# Noise-amplified sidebranching and the Brener–Temkin tail: margin comments

**1. The claim and its units.** A pure cubic wiring metal freezes as a free dendrite into its undercooled melt. The crystal is a model system, and its melt is taken at rest, as in an idealised microgravity run. The tip has radius $R$ and speed $V$. Lengths are divided by $R$ and times by $R/V$. The distance behind the tip is $z$, and the flank lies at distance $x(z)$ from the axis. With thermal diffusivity $D$, equal in both phases, and capillary length $d_0$, the stability parameter is

$$\sigma^*=\frac{2Dd_0}{VR^2}.$$

Noise at the tip leaves ripples on the flank. Their amplitude grows as $e^{G}$ and their spacing is $\lambda$, where

$$G=\frac23\,\frac{x^{3/2}}{(3\sigma^* z)^{1/2}},\qquad \lambda=\frac{2\pi}{K},\qquad K=\left(\frac{x}{3\sigma^* z}\right)^{1/2}.$$

Two shapes are used. The paraboloid has $x=(2z)^{1/2}$. The fins of a fourfold dendrite have $x=(5z/3)^{3/5}$ along their ridges. This ridge law is a premise here; it solves $dx/dz=x^{-2/3}$ with $x(0)=0$.

**2. Why a flank far behind the tip still moves outwards.** Fix a height on the crystal. The tip recedes from it at speed $V$, so the flank there moves outwards at $V\,dx/dz$. For small slope $x'=dx/dz$ this is also the normal speed $v$. The solid is at rest, so a ripple stays at its height while $z$ increases. In scaled units, $z$ is the time since the tip passed.

## First derivation: growth of wave numbers

**3. The growth rate, with both phases kept.** In this comment and in comment 8, up to the scaled equation, lengths and times carry their dimensions. Let $\theta$ be the temperature measured from the melting point, multiplied by the heat capacity and divided by the latent heat, both per volume. Let $y$ be the outward distance from the unperturbed flank and $s$ the height along it. The conditions at the interface are

$$\theta=-d_0\kappa,\qquad v_n=D\left(\partial_n\theta_{\rm solid}-\partial_n\theta_{\rm melt}\right),$$

with curvature $\kappa$ positive for a bulge of solid. Both fields obey Laplace's equation. The flat flank has $\theta_{\rm solid}=0$ and $\theta_{\rm melt}=-vy/D$.

Displace the interface to $y=\varepsilon\cos ks$, with $k>0$. The fields become

$$\theta_{\rm melt}=-\frac{vy}{D}+\varepsilon a\cos(ks)\,e^{-ky},\qquad \theta_{\rm solid}=\varepsilon b\cos(ks)\,e^{ky}.$$

To first order in $\varepsilon$, the curvature is $\varepsilon k^2\cos ks$. The temperature condition then gives

$$a=\frac vD-d_0k^2,\qquad b=-d_0k^2.$$

The heat balance gives the growth rate

$$\omega=Dk(a+b)=k\left(v-2Dd_0k^2\right).$$

The 2 comes from the two conducting phases, and the definition of $\sigma^*$ absorbs it. With $v=Vx'$ and scaled variables,

$$\omega=k\left(x'-\sigma^*k^2\right).$$

**4. Integrate first, maximise afterwards.** The coefficients are taken as uniform across a packet of ripples, so each wave number $k$ is conserved. Its amplitude obeys $d\ln A/dz=k(x'-\sigma^*k^2)$. Since $x(0)=0$, integration from the tip gives

$$\Gamma(k,z)=kx(z)-\sigma^*k^3z.$$

Setting $\partial\Gamma/\partial k=x-3\sigma^*k^2z$ to zero gives $k=K$. The second derivative there is $-6\sigma^*Kz=-2x/K$, which is negative, so this is a maximum. Because $\sigma^*K^3z=Kx/3$,

$$\Gamma(K,z)=Kx-\frac{Kx}{3}=\frac23Kx=G.$$

This is the stated exponent.

**5. Why the locally fastest wave number gives a wrong coefficient.** At a given $z$, the rate $\omega$ is largest for $k=(x'/3\sigma^*)^{1/2}$. This value changes with $z$, whereas a ripple keeps its $k$. For a shape $x\propto z^p$, the selected $K$ exceeds the locally fastest value by the factor $p^{-1/2}$.

Integrating the largest local rate, $\frac23x'^{3/2}/(3\sigma^*)^{1/2}$, would follow no conserved wave number. It would multiply $G$ by

$$\frac{2p^{3/2}}{3p-1}.$$

This factor is 1.41 for the paraboloid and 1.16 for the fins. The power of $z$ would survive, but its coefficient would be too large.

**6. Why the growth is counted from the tip.** At the end point $z$, the selected ripple has the rate

$$K\left(x'-\frac{x}{3z}\right)=\frac{Kx}{z}\left(p-\frac13\right).$$

It is positive for $p=1/2$ and for $p=3/5$. In both shapes $x'$ decreases with $z$, so the rate of this same ripple was higher at every earlier position. Each part of the path from the tip therefore adds to its amplitude.

**7. From one ripple to noise.** Let the displacement $\xi$ left by the tip be random, with zero mean and

$$\langle\xi(s)\xi(s')\rangle=N\,\delta(s-s').$$

Here $N$ is a constant in units of $R^3$. Wave numbers evolve independently, so

$$\langle\xi^2\rangle=\frac N\pi\int_0^\infty e^{2\Gamma(k,z)}\,dk.$$

With $k=Kq$, the growth exponent is $\Gamma=Kx(q-q^3/3)$. Its large parameter is $Kx=3G/2$. Laplace's method, which expands about $q=1$, gives for $Kx\gg1$

$$\langle\xi^2\rangle\simeq N\left(\frac{K}{2\pi x}\right)^{1/2}e^{2G}.$$

The root-mean-square height therefore contains $e^G$. The factor in front varies as a power of $z$.

## Second derivation: one kick, followed in real space

**8. Harmonic continuation replaces the growth rate.** Write $\xi={\rm Re}\,F(s)$, with $F$ analytic in the upper half of the complex $s$ plane and vanishing at infinity there. A harmonic function that decays into the melt and equals ${\rm Re}\,f(s)$ on the flank is ${\rm Re}\,f(s+iy)$. In the solid it is ${\rm Re}\,f(s-iy)$. These continuations turn a normal gradient into a derivative along $s$.

Linearising the temperature condition gives the boundary values of the perturbed fields:

$$\text{melt: }{\rm Re}\left(\frac vDF+d_0F_{ss}\right),\qquad \text{solid: }{\rm Re}\left(d_0F_{ss}\right).$$

The heat balance then gives

$$F_t=-ivF_s-2iDd_0F_{sss}.$$

The two sides have equal real parts on the flank and vanish at infinity, so they agree as analytic functions. In scaled units,

$$F_z=-ix'F_s-i\sigma^*F_{sss}.$$

**9. The instability is a shift in the complex plane.** Put $F(s,z)=P(u,z)$ with $u=x(z)+is$. Then $F_s=iP_u$, and the term with $x'$ cancels against the motion of $u$. What remains is

$$P_z=-\sigma^*P_{uuu}.$$

The advance of the flank now enters through the point $u$ at which $P$ is read. The equation for $P$ contains capillarity alone.

**10. The kick as a pole.** Let the tip leave a displacement of unit area concentrated at $s=0$. It is the limit $\varepsilon\to0^+$ of

$$\frac{\varepsilon}{\pi(\varepsilon^2+s^2)}={\rm Re}\left(-\frac{1}{\pi u}\right),\qquad u=-\varepsilon+is.$$

Thus $P(u,0)=-1/(\pi u)$ for ${\rm Re}\,u<0$. Growth moves the flank to ${\rm Re}\,u=x>0$, on the other side of the pole. Without capillarity, the continuation would meet the singularity. With it, a similarity solution carries $P$ across.

**11. The similarity solution.** Let $\ell=(3\sigma^*z)^{1/3}$, $w=u/\ell$ and $P=h(w)/\ell$. Since $d\ell/dz=\sigma^*/\ell^2$, the equation for $P$ becomes $h'''=(wh)'$. One integration gives $h''-wh=C$.

For $w\to-\infty$, the initial pole requires $h\to-1/(\pi w)$. The algebraic balance $-wh=C$ then fixes $C=1/\pi$. The homogeneous solutions ${\rm Ai}$ and ${\rm Bi}$ decay like $|w|^{-1/4}$ on this side. After division by $\ell$, they would diverge as $\ell^{-3/4}$ for $z\to0$ at fixed $u<0$. They must therefore be absent from the far field, and the solution is

$$h(w)={\rm Bi}(w)\int_{-\infty}^{w}{\rm Ai}(t)\,dt-{\rm Ai}(w)\int_{-\infty}^{w}{\rm Bi}(t)\,dt.$$

The Wronskian ${\rm Ai}\,{\rm Bi}'-{\rm Ai}'\,{\rm Bi}=1/\pi$ confirms the differential equation. The leading oscillations of the two products combine as $\sin^2+\cos^2$ and leave $h\to-1/(\pi w)$.

**12. The exponent appears without a maximisation.** For $w\to+\infty$, the integral of ${\rm Ai}$ tends to 1. The second product decays algebraically. Hence

$$h(w)\simeq{\rm Bi}(w)\simeq\frac{1}{\sqrt\pi\,w^{1/4}}\exp\left(\frac23w^{3/2}\right).$$

At the centre of the packet, $s=0$ and $w=x/\ell$. The exponent is

$$\frac23\left(\frac x\ell\right)^{3/2}=\frac23\,\frac{x^{3/2}}{(3\sigma^*z)^{1/2}}=G.$$

**13. The spacing is the phase of the same function.** For $|s|\ll x$,

$$\frac23\,\frac{(x+is)^{3/2}}{(3\sigma^*z)^{1/2}}\simeq G+iKs-\frac{Ks^2}{4x}.$$

The imaginary term gives ripples with wave number $K$, hence the spacing $\lambda=2\pi/K$. The quadratic term gives a Gaussian envelope. Its amplitude falls by $e^{-1/2}$ at $|s|=(2x/K)^{1/2}$.

**14. Many kicks reproduce the noise formula.** Uncorrelated kicks of strength $N$ give

$$\langle\xi^2\rangle=N\int_{-\infty}^{\infty}({\rm Re}\,F)^2\,ds=\frac N2\int_{-\infty}^{\infty}|F|^2\,ds.$$

The second equality holds because $F$ is analytic in the upper half plane and decays there as $1/s$, so closing the contour gives $\int F^2ds=0$. Inserting the envelope and the prefactor of $h$ gives

$$\langle\xi^2\rangle\simeq\frac{N}{2\pi\ell^2}\left(\frac\ell x\right)^{1/2}\left(\frac{2\pi x}{K}\right)^{1/2}e^{2G}=N\left(\frac{K}{2\pi x}\right)^{1/2}e^{2G},$$

because $\ell^{-3/2}=K/x^{1/2}$. The two derivations agree in the prefactor as well as in the exponent.

## The tail in powers of distance

**15. Inserting the two shapes.** On the paraboloid,

$$G=\frac23\,\frac{2^{3/4}}{(3\sigma^*)^{1/2}}\,z^{1/4},\qquad \lambda=2\pi\,\frac{(3\sigma^*)^{1/2}}{2^{1/4}}\,z^{1/4}.$$

On the fins,

$$G=\frac23\,\frac{(5/3)^{9/10}}{(3\sigma^*)^{1/2}}\,z^{2/5},\qquad \lambda=2\pi(3\sigma^*)^{1/2}\left(\frac35\right)^{3/10}z^{1/5}.$$

The second pair is the Brener–Temkin tail. At equal $z$ and $\sigma^*$, $G$ rises with $x$. The fin lies outside the paraboloid for $z>2^5(3/5)^6$, which is 1.49. Beyond this distance the fin has the larger amplification and the smaller spacing.

**16. A model dendrite.** Take the assumed values $\sigma^*=$ 0.02, $R=$ 10 µm, $D=$ 4 × 10⁻⁵ m²/s and $d_0=$ 0.2 nm. The definition of $\sigma^*$ gives $V=$ 8.00 mm/s. The linear exponents and spacings are:

| $z$ (units of $R$) | $G$, paraboloid | $\lambda$, paraboloid (µm) | $G$, fin | $\lambda$, fin (µm) |
|---:|---:|---:|---:|---:|
| 10 | 8.14 | 23.0 | 10.8 | 20.9 |
| 20 | 9.68 | 27.4 | 14.3 | 24.0 |
| 40 | 11.5 | 32.5 | 18.9 | 27.6 |

**17. Where the ripples reach a chosen height.** Assume a starting height of 10⁻⁶ in units of $R$, and count the factor $e^G$ alone. Let the chosen height be 0.1 in the same units. The required exponent is the logarithm of their ratio, $G=$ 11.5. It is reached at $z=$ 40.0 on the paraboloid and at $z=$ 11.7 on the fin. The corresponding ripple slopes, $K$ times the height, are 0.193 and 0.291. In this model, the fin reaches the mark closer to the tip.

The fin's curve lies above the paraboloid's and crosses the horizontal line at a much smaller distance, and the gap between the two curves widens down the tail. Plotted is the linear exponent $G$ against $z$ for both shapes, with $\sigma^*=$ 0.02 held fixed. The horizontal line marks the exponent needed to raise ripples from the starting height of 10⁻⁶ to 0.1, both in units of $R$.

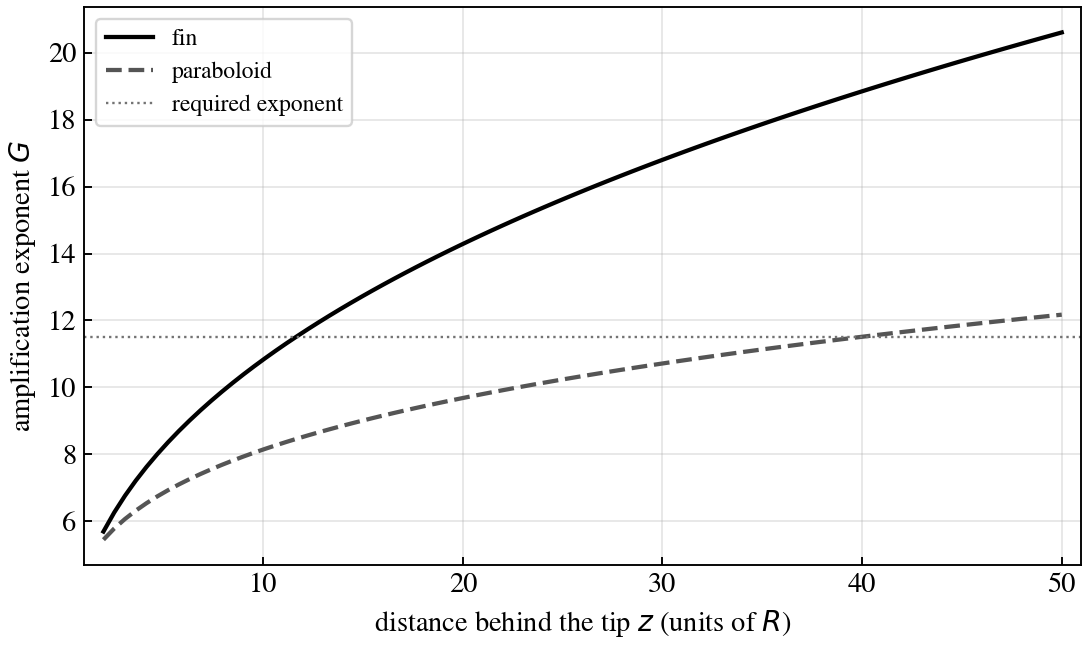

## What each route assumes

**18. Premises shared by both.**

- The displacement is small, $K|\xi|\ll1$, and its crests are perpendicular to the growth axis.
- The flank slope is small, $x'\ll1$. The tip region, where this fails, is represented by the starting noise and by the lower limit $x(0)=0$.
- The fields are quasi-static. This requires the growth rate to be small against $Dk^2$ in dimensional units.
- Both phases conduct equally. Surface tension is isotropic for the ripples, and attachment kinetics is left out.
- The front is locally flat on the scale $1/K$. On the paraboloid this follows far behind the tip, because $Kx=3G/2$ grows with $z$. Along a fin it is a separate premise about the rounded edge of the ridge.
- The coefficients are uniform across a packet; this is the WKB premise. With the packet width of comment 13, the change of $G$ across that width falls as $z^{-3/8}$ on the paraboloid and as $z^{-1/5}$ on the fin.

**19. Premises of the first route.** The noise is resolved into independent wave numbers with a flat spectrum at the tip. The integral over them is evaluated by Laplace's method, which needs $Kx\gg1$. The selected spacing is the one with the largest accumulated growth.

**20. Premises of the second route.** The noise is resolved into independent point kicks. The displacement is continued analytically in $s$, and the Airy functions are replaced by their forms for large $w$. At the packet centre $w^{3/2}=Kx$, so the condition is again $Kx\gg1$. No spacing is selected beforehand; it follows from the phase.